Shubnikov-de Haas amplitude in a two-valley well: predicting the response to one change

The model

Electrons of mass m move in a plane under a perpendicular field B, with cyclotron frequency ω_c = eB/m. Spin (s = ±1) and valley (v = ±1) give four Landau ladders,

E = (N + 1/2)ħω_c + Δ, with Δ = (sE_Z + vE_v)/2 and N = 0, 1, 2, …

The Zeeman energy is E_Z = gμ_B B_tot, where B_tot is the total field. The valley splitting E_v is taken to be independent of field. Each level is a Lorentzian of half-width ħ/(2τ_q), with a constant quantum lifetime τ_q. The chemical potential μ is fixed and much larger than ħω_c, k_BT, the splittings and the width, so the ladders may be extended to negative N and smooth functions of energy evaluated at μ.

Define q = π/(ω_cτ_q) and the Dingle factor R_D = exp(−q), and require R_D ≪ 1. To first order in R_D, Poisson summation gives each ladder the density of states

D/D₀ = 1 − 2R_D cos[2π(E − Δ)/ħω_c],

where D₀ is its mean.

Take scattering to be elastic, small-angle and conserving of spin and valley, with a transport time τ_tr such that ω_cτ_tr ≫ 1. Conduction along the electric field then proceeds by hops of orbit centres, and ρ_xx = σ_xx/σ_xy², with σ_xy taken as non-oscillating.

Predict: is the relative oscillation of ρ_xx as large as that of D?

At zero temperature it is twice as large for each ladder. The number of states and the hopping rate are each proportional to D, so the ladder contributes D², whose relative amplitude is 4R_D.

Averaging over the Fermi window −∂f/∂E, with f the Fermi function, multiplies the cosine by

R_T = X/sinh X, with X = 2π²k_BT/(ħω_c).

The splittings shift the phase φ = 2πμ/ħω_c by ±a and ±b, where a = πE_Z/(ħω_c) and b = πE_v/(ħω_c). The mean of the four terms cos(φ ± a ± b) is cos φ cos a cos b. Relative to the smooth background ρ₀, the first harmonic is therefore

δρ_xx/ρ₀ = −4R_T R_D cos a cos b cos φ,

with amplitude

A = 4 (X/sinh X) exp(−q) |cos a cos b|.

The starting point

Consider a model Si/SiGe well at 0.3 K in a perpendicular field of 1 T. Assume m = 0.2 mₑ (mₑ is the free-electron mass), g = 2, τ_q = 1 ps, E_v = 0.1 meV and μ = 6 meV. All numbers below belong to this model. With ħω_c = 0.579 meV:

Temperature: X = 0.882, R_T = 0.881
Lifetime: q = 3.57, R_D = 0.0281
Spin: a = 0.628, cos a = 0.809
Valley: b = 0.543, cos b = 0.856

The amplitude is A = 6.86%. Each change below starts from this point. Decide on its sign and size before reading the answer.

1. Double the temperature

A wider Fermi window averages over more of the period, so A falls. Since sinh 2X = 2 sinh X cosh X, the ratio of new to old amplitude is 1/cosh X = 0.707. The loss is 29%, less than half.

2. Halve the quantum lifetime

Broader levels overlap more, so A falls again. Will it fall further than in the first case? The exponent q doubles, so the ratio is exp(−q) = 0.0281, a far stronger reduction.

3. Raise the field by 10%

Which factors respond? Both E_Z and ħω_c grow in proportion to B, so a = πgm/(2mₑ) stays fixed. X, q and b all vary as 1/B, which gives

d ln A/d ln B = (X coth X − 1) + q + b tan b.

For 0 < b < π/2 all three terms are positive, so A rises. They are 0.247, 3.57 and 0.327, with the lifetime term the largest. Their sum, 4.15, gives a linear estimate of a 41% gain. The full formula gives 45%.

4. Tilt the field by 60° at fixed perpendicular component

Assume that g is isotropic and that the in-plane field acts on the spin alone. At an angle θ from the normal, B_tot = B/cos θ, so this tilt doubles a and leaves X, q and b unchanged. The two spin oscillations move further out of step and A falls, by the ratio cos 2a/cos a = 0.382.

At what angle do they cancel? Cancellation first occurs at E_Z = ħω_c/2, which means cos θ = gm/mₑ, or θ = 66.4°.

5. Double the valley splitting

Will this cost more or less than the tilt? The ratio has the same form, cos 2b/cos b = 2 cos b − 1/cos b, which decreases with b between 0 and π/2. Because b < a, the loss is smaller: the ratio is 0.545.

6. Quadruple the valley splitting

Does A keep falling? It reaches zero at E_v = ħω_c/2 = 0.289 meV and then recovers. At E_v = 0.400 meV, the upper valley level of index N lies closer to the lower valley level of index N + 1 than to its own partner. The signed ratio is cos 4b/cos b = −0.660. The amplitude is larger than in the fifth case, and the minus sign means that resistivity maxima and minima have changed places.

Finally, keep this larger splitting and raise the field. Must A grow, as it did in the third case? It cannot keep growing, because ħω_c is now approaching 2E_v from below. At B = 2mE_v/(eħ) = 1.38 T the two valleys oscillate in antiphase and the first harmonic vanishes, although R_T and R_D have both increased.

The plot below shows A against the untilted field for the starting, doubled and quadrupled valley splittings, with T = 0.3 K and τ_q = 1 ps held fixed. For the two smaller splittings A rises steadily over this range, mainly through the Dingle factor. For E_v = 0.4 meV the shrinking factor |cos b| overcomes that gain, so A passes through a maximum, falls to zero at 1.38 T and then recovers.

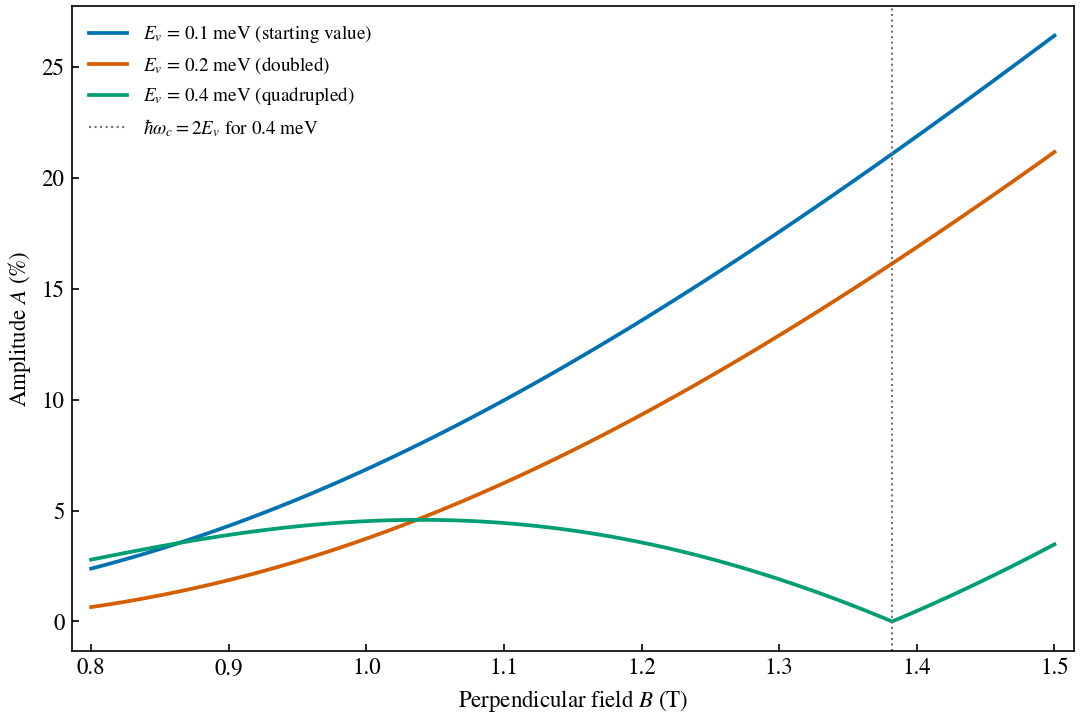

